Decay length for finite-rate mixing in a moving zone

An ion beam erodes GaAs at constant speed v and stirs the material down to a depth w below the moving surface. A thin buried layer containing Al has been swept completely into this stirred zone. At late times the Al signal falls exponentially with eroded depth. The problems below find its decay length L from v, w and the mixing diffusivity D.

Premises and conventions

• x is the depth below the instantaneous surface, so the surface stays at x = 0. The eroded depth is z = vt.
• c(x,t) is the number of Al atoms per volume. Al is a dilute tracer, and everything depends on x and t alone.
• Mixing acts as diffusion with constant D > 0 for 0 < x < w and with zero diffusivity for x > w.
• The host density is constant. Al leaves the surface in the same proportion to the host as it has at x = 0, so the sputtered Al flux is v c(0,t).
• The detected signal is proportional to this flux, with a constant factor.
• At t = 0 all Al is inside the zone, and there is none at x > w.
• The flux J counts as positive toward larger x. A prime means a derivative with respect to x.

Cover each solution until you have tried the problem. Inside the solutions, stop at each "Predict" and commit to an answer before reading on.

PROBLEM 1. Set up the moving zone

Write the transport equation for c in the frame of the surface, and find the conditions at x = 0 and x = w.

Solution

In this frame the host moves toward the surface with velocity −v. Diffusion and this drift together give

J = −D c′ − v c.

Conservation of Al, ∂c/∂t = −J′, becomes

∂c/∂t = D c″ + v c′ for 0 < x < w.

Predict: does the loss of Al through the surface require a concentration slope there?

It does not. The flux leaving through x = 0 is J(0) = −v c(0), which the drift term supplies by itself. The diffusion term must therefore vanish:

c′(0) = 0.

Just below the zone there is neither Al nor diffusion, so J = 0 there. The flux is continuous across x = w, which gives

D c′(w) + v c(w) = 0,

with c(w) taken just inside the zone. At the base, downward diffusion balances the upward drift. The concentration itself may jump to zero at x = w, because no diffusion acts on the lower side.

PROBLEM 2. Read the tail length as an inventory

Consider a solution that keeps its shape, c = f(x) exp(−λt). Relate its decay length in eroded depth to λ, and then to the amount of Al in the zone.

Solution

Since t = z/v, the signal varies as exp(−λz/v). Writing this as exp(−z/L) gives

L = v/λ.

Now integrate the conservation law over the zone. With N = ∫₀ʷ c dx and no flux through the base,

dN/dt = −v c(0).

For the shape-preserving solution dN/dt = −λN, so λN = v c(0) and

L = N/c(0) = (1/f(0)) ∫₀ʷ f dx.

The tail length is the thickness that the Al inventory would fill at its surface concentration.

Predict: if f is positive throughout the zone, can L exceed w?

Insert the mode into the transport equation and multiply by exp(vx/D)/D:

[exp(vx/D) f′]′ = −(λ/D) exp(vx/D) f.

The right side is negative. Since f′(0) = 0, the bracket starts at zero and falls, so f′ < 0 for x > 0. The concentration is highest at the surface, and the inventory is less than w f(0). Hence L < w for every positive mode.

PROBLEM 3. Remove the drift term

Substitute f = exp(−hx) φ(x) and choose h so that the first derivative disappears. Find the decay rate and the two conditions on φ.

Solution

The derivatives are

f′ = exp(−hx)(φ′ − hφ),
f″ = exp(−hx)(φ″ − 2hφ′ + h²φ).

In D f″ + v f′ the coefficient of φ′ is v − 2hD. It vanishes for

h = v/2D.

The remaining terms are Dφ″ + (Dh² − vh)φ. Because v = 2Dh, they equal D(φ″ − h²φ). The mode equation D f″ + v f′ = −λf is now

φ″ = −k²φ, with λ = D(k² + h²) = Dk² + v²/4D.

The surface condition f′(0) = 0 becomes φ′(0) = hφ(0). The base condition f′(w) + 2hf(w) = 0 becomes φ′(w) = −hφ(w).

Predict: could k² be zero or negative, so that φ is a straight line or a hyperbolic function?

This is a regular Sturm–Liouville problem, so k² is real and φ can be taken real. Multiply φ″ = −k²φ by φ and integrate by parts, using both end conditions:

k² ∫₀ʷ φ² dx = ∫₀ʷ (φ′)² dx + h[φ(0)² + φ(w)²].

The right side is positive for v > 0: if it were zero, φ would be a constant that vanishes at the ends. So k² > 0, and φ is built from sines and cosines.

PROBLEM 4. Find the lowest mode

Derive the equation for k, locate its lowest positive root, and show that this root governs the tail.

Solution

The surface condition is met by

φ = cos(kx) + (h/k) sin(kx).

Insert this into φ′(w) + hφ(w) = 0 and multiply by k:

2hk cos(kw) − (k² − h²) sin(kw) = 0.

Division by (k² − h²) cos(kw) gives

tan(kw) = 2hk/(k² − h²).

If k = h, both sides of the divided form diverge, and the undivided form decides. It then requires cos(kw) = 0.

Predict: where does the lowest root lie relative to π/w?

With a = kw/2, the left side of the undivided form factors into

2(h cos a − k sin a)(k cos a + h sin a).

For 0 < kw ≤ π the second factor is positive. A root there must satisfy

k tan(kw/2) = h.

At fixed h and w the left side rises continuously from zero to infinity as kw goes from 0 to π. There is one root in this interval, and it is the lowest positive root.

With h/k = tan a, the function φ becomes cos(kx − a)/cos a, or

φ ∝ cos[k(x − w/2)].

Its argument stays between −π/2 and π/2, so φ and f are positive. Moreover φ is symmetric about mid-depth, so φ(w) = φ(0) and the concentration ratio across the zone is

f(w)/f(0) = exp(−hw) = exp(−vw/2D).

The next root lies in π < kw < 2π. There the first factor is negative, and the second vanishes where k cot(kw/2) = −h. The left side falls continuously from zero to minus infinity, so this interval also holds one root.

By the Sturm–Liouville expansion theorem, the Al profile is a sum of modes f₁, f₂, … with factors exp(−λ₁t), exp(−λ₂t), and so on. The amplitude of the lowest mode is

A₁ = ∫₀ʷ exp(2hx) f₁ c(x,0) dx / ∫₀ʷ exp(2hx) f₁² dx.

Since f₁ > 0 and c(x,0) is nonnegative and not zero everywhere, A₁ is positive. The other modes have larger k and decay faster. The late signal therefore follows the lowest mode.

PROBLEM 5. Assemble the decay length

Combine the pieces into a formula for L. Then use the condition on k to simplify it.

Solution

From L = v/λ and the decay rate of Problem 3,

L = v/(Dk² + v²/4D), with h = v/2D,

where k is the lowest positive root of tan(kw) = 2hk/(k² − h²). This is the required result.

Predict: the denominator adds a mixing term and a drift term. Can the condition on k merge them?

Divide numerator and denominator by D, using v/D = 2h:

L = 2h/(k² + h²).

Now put h = k tan(kw/2). The denominator becomes k²/cos²(kw/2), and therefore

L = (2/k) sin(kw/2) cos(kw/2) = sin(kw)/k.

A second form follows if k is eliminated instead. Since k² + h² = h²/sin²(kw/2),

L = (2/h) sin²(kw/2) = (4D/v) sin²(kw/2).

The two forms give two upper bounds at once. As sin(kw) < kw, L is below w. As sin²(kw/2) < 1 for 0 < kw < π, L is also below 4D/v.

A special case checks the algebra. Let kw = π/2. Then tan(kw/2) = 1, so h = k and vw/D = π. The first short form gives L = 2w/π. The second gives L = 2D/v, which is the same length because D/v = w/π.

PROBLEM 6. Take both limits

Define P = vw/D, which compares drift with mixing across the zone. Find L for P → 0 (strong mixing) and P → ∞ (weak mixing), at fixed w.

Solution

Let q = kw. Since hw = P/2, the root condition reads

q tan(q/2) = P/2, with 0 < q < π.

Strong mixing. As P → 0, q → 0. The left side begins as q²/2, so q² = P to leading order. Then

L/w = sin(q)/q = 1 − q²/6 + … = 1 − P/6 + …

and L → w. The first correction shortens the tail by vw²/6D.

Predict: as D → 0, does L approach a fixed fraction of w, or does it vanish?

Weak mixing. As P → ∞, tan(q/2) must diverge, so q → π and sin²(q/2) → 1. The second short form gives

L → 4D/v.

This length vanishes with D. The depth w has dropped out: the profile ratio exp(−P/2) from Problem 4 tends to zero, so the base holds a vanishing concentration compared with the surface.

The two limiting lengths are equal when P = 4. There the full condition gives L = 0.575 w, below both of them. Taking the smaller of the two limits therefore overstates L at this point.

Problem 6 takes both limits of L, and the plot compares them with the full condition, as L/w against P at fixed w. The full curve lies below both limiting lines and approaches L = w at small P and L = 4D/v at large P. Its relative distance from the smaller limit is greatest at P = 4, where the two lines cross.

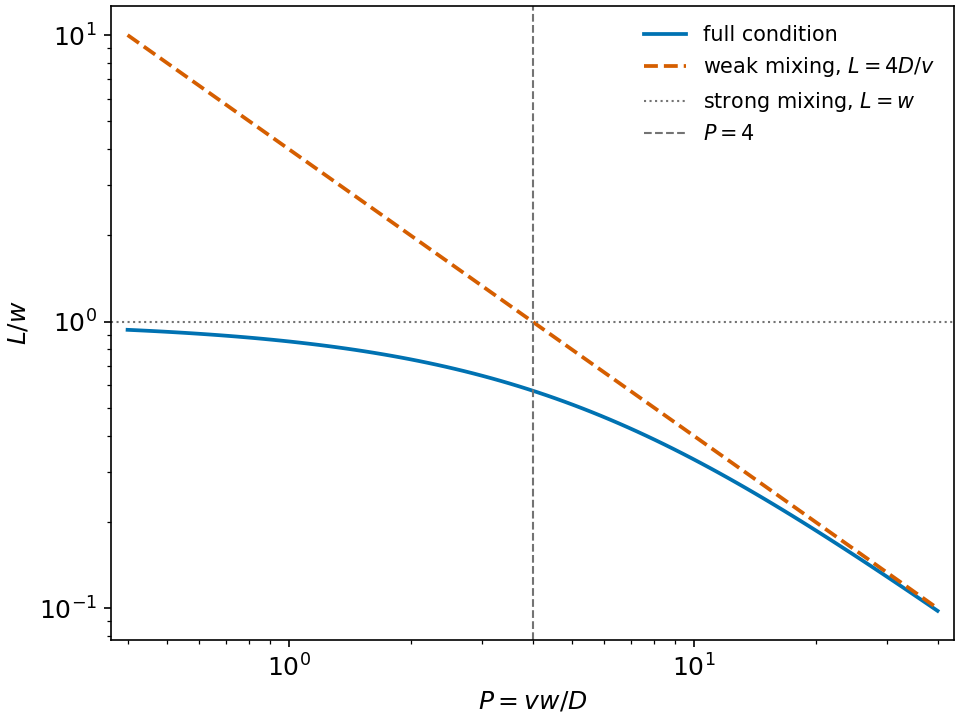

PROBLEM 7. Al in GaAs under 2 keV Ar⁺ bombardment

An Al-containing layer in GaAs is profiled with 2 keV Ar⁺ at a given erosion speed v = 0.1 nm/s. For the model zone, take an assumed depth w = 5 nm and an assumed diffusivity D = 0.2 nm²/s. 

(a) Find L and the eroded depth per decade of signal.
(b) Find how fast the next mode disappears relative to the lowest.
(c) Predict the effect of doubling the beam current, if v and D are both proportional to the ion flux and w stays fixed.
(d) A second, made-up profile at the same v and w has a tail length of 2.5 nm. Find its D.

Solution

(a) First form the two inputs of the root condition:

P = vw/D = 2.50
h = v/2D = 0.250 nm⁻¹

The lowest root is kw = 1.434, so k = 0.2868 nm⁻¹. The decay rate and tail length are

λ = Dk² + v²/4D = 0.0289 s⁻¹
L = v/λ = 3.45 nm

The limiting lengths are w = 5 nm and 4D/v = 8.00 nm. The result lies below both, as Problem 5 requires. Using w in place of L would overstate the tail length by 45%.

The signal falls by a factor of 10 when z increases by

L ln 10 = 7.95 nm.

Across the zone, the concentration just above the base is 0.287 times the surface concentration.

(b) The second root is kw = 3.780. Its decay length is

L₂ = 2h/(k₂² + h²) = 0.788 nm.

The signal ratio of mode 2 to mode 1 varies as exp[−z(1/L₂ − 1/L)]. It drops by a factor e for every 1.02 nm of eroded depth. This length tells you how far to move a fitting window in order to suppress the next mode by a chosen factor.

(c) Predict before calculating: does the tail become longer, shorter or neither?

Neither. The ratio D/v is unchanged, so P, k and L are unchanged. The rate λ = v/L doubles, and the signal decays twice as fast in time while keeping the same shape in depth.

(d) Predict: is the new D larger or smaller than the one in part (a)?

At fixed v and w, a smaller D means a larger P and a larger q. The function sin(q)/q falls throughout 0 < q < π, because its derivative has the sign of q cos q − sin q. That expression starts at zero and has the derivative −q sin q < 0. A shorter tail therefore means a smaller D.

The same monotonic relation lets you invert the result without trial values of D. First solve

sin(q)/q = L/w,

which gives q = 1.895. Then the root condition yields

D = vw/[2q tan(q/2)] = 0.0948 nm²/s.

The weak-mixing formula alone would give D = vL/4 = 0.0625 nm²/s. That value is too small within this model, because L < 4D/v requires D > vL/4.

The inversion has a solution for 0 < L < w. A tail length equal to or greater than the chosen w would contradict the premises, and no value of D could repair it.

The lengths and rates found in (a) and (b) belong to the model with the assumed w and D. The diffusivity found in (d) depends on the assumed w.